## Scallop sizes at conserved base area: inferring the copper supply from size statistics

### The data

A copper pad under pure liquid Sn carries a layer of Cu₆Sn₅ scallops. Five identical samples receive $n$ reflows, each of which keeps the solder molten for 60 s at the same temperature. The time $t$ is the molten time counted from the end of the first reflow. On each sample the base radii of $M$ = 200 scallops are measured, giving a mean $\bar R$ and a standard deviation $s$. The readings below are made up for this exercise and rounded as measured values would be.

| $n$ | $t$ (s) | $\bar R$ (µm) | $s$ (µm) |
|---|---|---|---|
| 1 | 0 | 1.62 | 0.51 |
| 2 | 60 | 1.89 | 0.67 |
| 4 | 180 | 2.42 | 0.76 |
| 8 | 420 | 2.90 | 1.00 |
| 16 | 900 | 3.73 | 1.25 |

The length scale has a relative standard uncertainty $\epsilon_L$ = 2 %, and the molten time per reflow has $\epsilon_t$ = 5 %. These two errors are common to all samples and independent of each other and of the sampling. We seek the growth constant, the mean radius at $t=0$ and the width of the channels that feed copper to the scallops.

### The limiting distribution

Take $N$ hemispherical scallops with mean radius $\rho=\langle R\rangle$. None nucleate, a scallop disappears when its radius reaches zero, and nothing changes between reflows. While the solder is molten, let

$$\frac{dR}{dt}=A(t)\left(\frac1{R_c}-\frac1R\right),\qquad A>0 .$$

The summed base area $\pi\sum R^2$ is taken to be conserved. Since $d\sum R^2/dt=2AN(\rho/R_c-1)$, this fixes $R_c=\rho$. With $u=R/\rho$ and $\tau=\ln\rho$ up to a constant, the growth law becomes

$$\frac{du}{d\tau}=-\frac{u^2-\gamma u+\gamma}{u},\qquad \gamma=\frac{A}{\rho\dot\rho}. \tag{1}$$

We assume that from $t=0$ on the distribution has its self-similar limiting form, with a time-independent density $g(u)$ and moments $m_k=\langle u^k\rangle$. The conserved area is $\pi m_2N\rho^2$, so $N\propto\rho^{-2}$.

Let $S(u)$ be the fraction of scallops with scaled radius above $u$. Trajectories do not cross, so the number $NS$ of scallops larger than a given surviving one stays constant. Hence $S'\,du/d\tau=2S$, or

$$\frac{S'}{S}=-\frac{2u}{u^2-\gamma u+\gamma},\qquad S(0)=1. \tag{2}$$

Because $S$ does not depend on time, $\gamma$ is a constant. For $0<\gamma<4$ the denominator has no real zero and $S\propto u^{-2}$ at large $u$. Then $m_2=2\int uS\,du$ diverges, which contradicts a finite area. For $\gamma>4$ the denominator has two positive zeros $u_1<u_2$, and $S$ ends at $u_1$ as $(u_1-u)^p$ with $p=2u_1/(u_2-u_1)$.

We add the premise that the distribution vanishes at its upper end faster than any power. This leaves $\gamma=4$, for which Eq. (2) integrates to

$$S(u)=\frac{4}{(2-u)^2}\exp\left(-\frac{2u}{2-u}\right).$$

The density $g=-S'$ is

$$\boxed{g(u)=\frac{8e^2\,u}{(2-u)^4}\exp\left(-\frac{4}{2-u}\right)}\qquad 0<u<2, \tag{3}$$

and zero beyond.

The substitution $w=2u/(2-u)$ turns $g\,du$ into $\tfrac14w(w+2)e^{-w}dw$, so that

$$m_k=2^{k-2}\int_0^\infty \frac{w^{k+1}e^{-w}}{(w+2)^{k-1}}\,dw .$$

This gives $m_0=m_1=1$, as the definition of $u$ requires. Polynomial division and, for $m_3$, an integration by parts give

$$m_2=4-8J,\qquad m_3=36-96J,\qquad J=\int_0^\infty\frac{e^{-w}}{w+2}\,dw .$$

Numerically $m_2$ = 1.109 and $m_3$ = 1.312. The relative width of the distribution is $\kappa=\sqrt{m_2-1}$ = 0.331.

### The growth law

Let copper reach the scallops through liquid channels of constant width $\delta\ll\rho$ along their rims. Each channel is shared by two neighbours, so a scallop owns a cross-section $\pi R\delta$. The flux density is modelled as $D\,\Delta c/\rho$, where $D$ is the diffusivity of Cu in the melt and $\Delta c$ is a constant concentration drop. The total supply is then $\pi N\delta D\,\Delta c$.

If all of it enters the compound, which holds $c_s$ Cu atoms per unit volume,

$$\frac{d}{dt}\left(\frac{2\pi}{3}m_3N\rho^3\right)=\pi NP,\qquad P=\delta D\,\frac{\Delta c}{c_s}.$$

With $N\rho^2$ constant this reads $\rho^2\dot\rho=3P/(2m_3)$. Therefore

$$\rho^3=\rho_0^3+Kt,\qquad K=\frac{9P}{2m_3}, \tag{4}$$

and the definition of $\gamma$ gives $A=\gamma K/(3\rho)$. The radii depend on $\delta$, $D$ and $\Delta c/c_s$ through the product $P$, so the data cannot separate these three factors.

### Checking the shape

We treat the measured radii as independent draws from Eq. (3) and keep errors to first order. Write $\xi=u-1$. In units of $\rho$, the sample mean deviates from 1 by the sample average of $\xi$, and the sample variance deviates from $\kappa^2$ by the sample average of $\xi^2-\kappa^2$. The ratio $s/\bar R$ thus deviates from $\kappa$ by the sample average of

$$\psi=\frac{\xi^2-\kappa^2}{2\kappa}-\kappa\xi ,$$

and has variance $\langle\psi^2\rangle/M$. Quadrature with Eq. (3) gives $\langle\psi^2\rangle$ = 0.0713.

The mean of the five ratios is 0.333, with standard error $\sqrt{\langle\psi^2\rangle/5M}$ = 0.008. It lies within one standard error of $\kappa$, and the length calibration cancels from it.

For comparison, $\gamma=9/2$ in Eq. (2) gives $S=(1-2u/3)^2(1-u/3)^{-4}$ for $u<3/2$, with relative width $\sqrt{50-72\ln2}$ = 0.306. This is more than three of those standard errors below the observed ratio, so the data favour Eq. (3) over that solution.

### Inversion and sampling errors

Equation (4) is linear in $y=\rho^3$, with intercept $y_0=\rho_0^3$. The mean of $M$ radii has relative standard error $\kappa/\sqrt M$, so each $y_i=\bar R_i^3$ carries

$$\sigma_i=\frac{3\kappa}{\sqrt M}\,y_i ,$$

which is 7.0 % of its value. We evaluate the weights $W_i=\sigma_i^{-2}$ from the readings and then hold them fixed. Let $\bar t$ and $\bar y$ be the weighted means and $Q=\sum W_i(t_i-\bar t)^2$. Minimising $\chi^2=\sum W_i(y_i-y_0-Kt_i)^2$ gives

$$K=\frac1Q\sum_iW_i(t_i-\bar t)\,y_i,\qquad y_0=\bar y-K\bar t . \tag{5}$$

Both estimates are linear in the independent $y_i$. The variance of $K$ is $Q^{-2}\sum W_i^2(t_i-\bar t)^2\sigma_i^2=1/Q$, and that of $\bar y$ is $1/\sum W_i$. The two are uncorrelated because $\sum W_i(t_i-\bar t)=0$. It follows that

$$\sigma_K^2=\frac1Q,\qquad \sigma_{y_0}^2=\frac1{\sum W_i}+\frac{\bar t^{\,2}}{Q},\qquad \operatorname{cov}(y_0,K)=-\frac{\bar t}{Q}. \tag{6}$$

The data yield $K$ = (0.0510 ± 0.0026) µm³/s and $y_0$ = (4.13 ± 0.26) µm³, with correlation coefficient −0.39. The minimum $\chi^2$ is 2.5, below its expectation value of 3 for five points and two parameters. The scatter about Eq. (4) is therefore consistent with sampling error.

The molten time $t$ runs along the horizontal axis of the plot, which compares the five readings $\bar R^3$ with the fitted line of slope $K$ = 0.0510 µm³/s and intercept $y_0$ = 4.13 µm³. The outer lines lie 7.0 % above and below the fit, the sampling error of one reading for $M$ = 200, and their widening shows why the late readings receive less weight. All five readings fall between these lines, alternately above and below the fit.

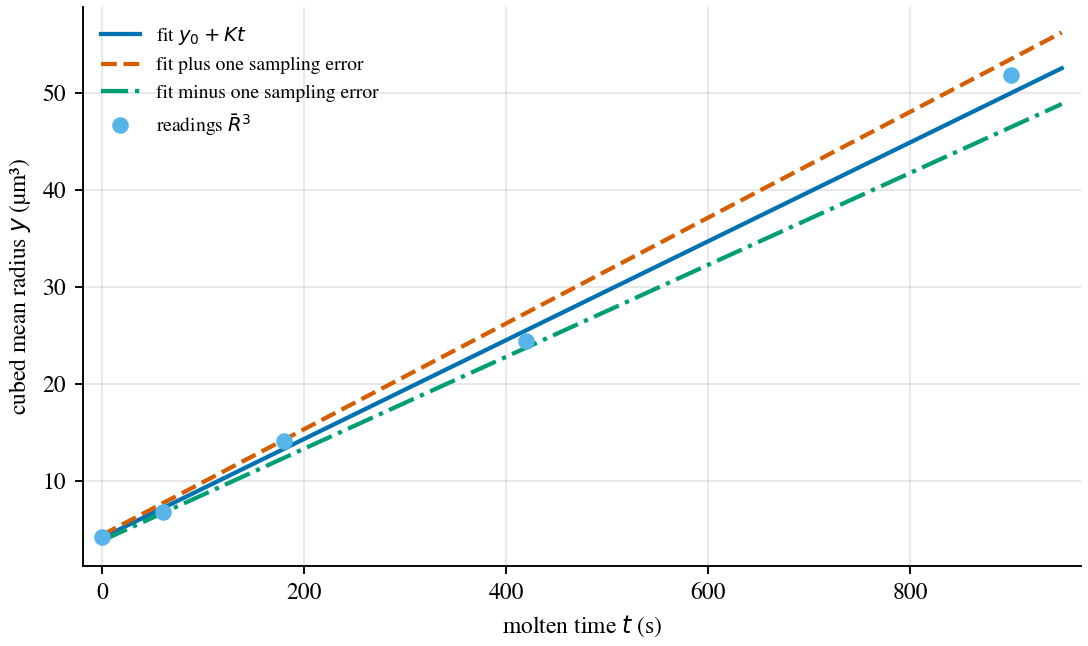

### Calibration errors and the channel width

Multiply all radii by $\lambda$ and all times by $\mu$. The weights change by a common factor, which cancels from Eq. (5), so $K\to\lambda^3K/\mu$ and $\rho_0\to\lambda\rho_0$. Adding the independent contributions, and using $d\rho_0/\rho_0=dy_0/3y_0$, gives the total relative errors

$$\epsilon_K^2=\frac{1}{QK^2}+9\epsilon_L^2+\epsilon_t^2,\qquad \epsilon_{\rho_0}^2=\frac{\sigma_{y_0}^2}{9y_0^2}+\epsilon_L^2 .$$

Sampling contributes 5.2 % to $\epsilon_K$ and the two calibrations together 7.8 %, for a total of 9.4 %. The calibration part is the larger one. It is also independent of $M$, whereas the sampling part falls as $M^{-1/2}$.

The inferred parameters are $\rho_0$ = (1.60 ± 0.05) µm and $P=2m_3K/9$ = (0.0149 ± 0.0014) µm³/s.

To obtain a channel width, we take the assumed model parameters $D$ = 5 × 10⁻⁹ m²/s and $\Delta c/c_s$ = 0.001. They give $\delta$ = (3.0 ± 0.3) nm. This width is the model's: it varies inversely with the assumed product $D\,\Delta c/c_s$, and its error bar contains the errors of the data alone.

### The fraction of surviving scallops

Since $N\propto\rho^{-2}$, the fraction of the scallops present at $t=0$ that survive to time $t$ is $f=[y_0/(y_0+Kt)]^{2/3}$. Both $\lambda$ and $\mu$ cancel from this ratio. With $\theta=Kt/(y_0+Kt)$, its variation is $df/f=\tfrac23\theta\,(dy_0/y_0-dK/K)$, and Eq. (6) gives

$$\frac{\sigma_f^2}{f^2}=\frac49\,\theta^2\left(\frac{\sigma_{y_0}^2}{y_0^2}+\frac{\sigma_K^2}{K^2}+\frac{2\bar t}{Qy_0K}\right).$$

After the sixteenth reflow $f$ = 0.190 ± 0.011, independently of both calibrations and of the assumed transport parameters.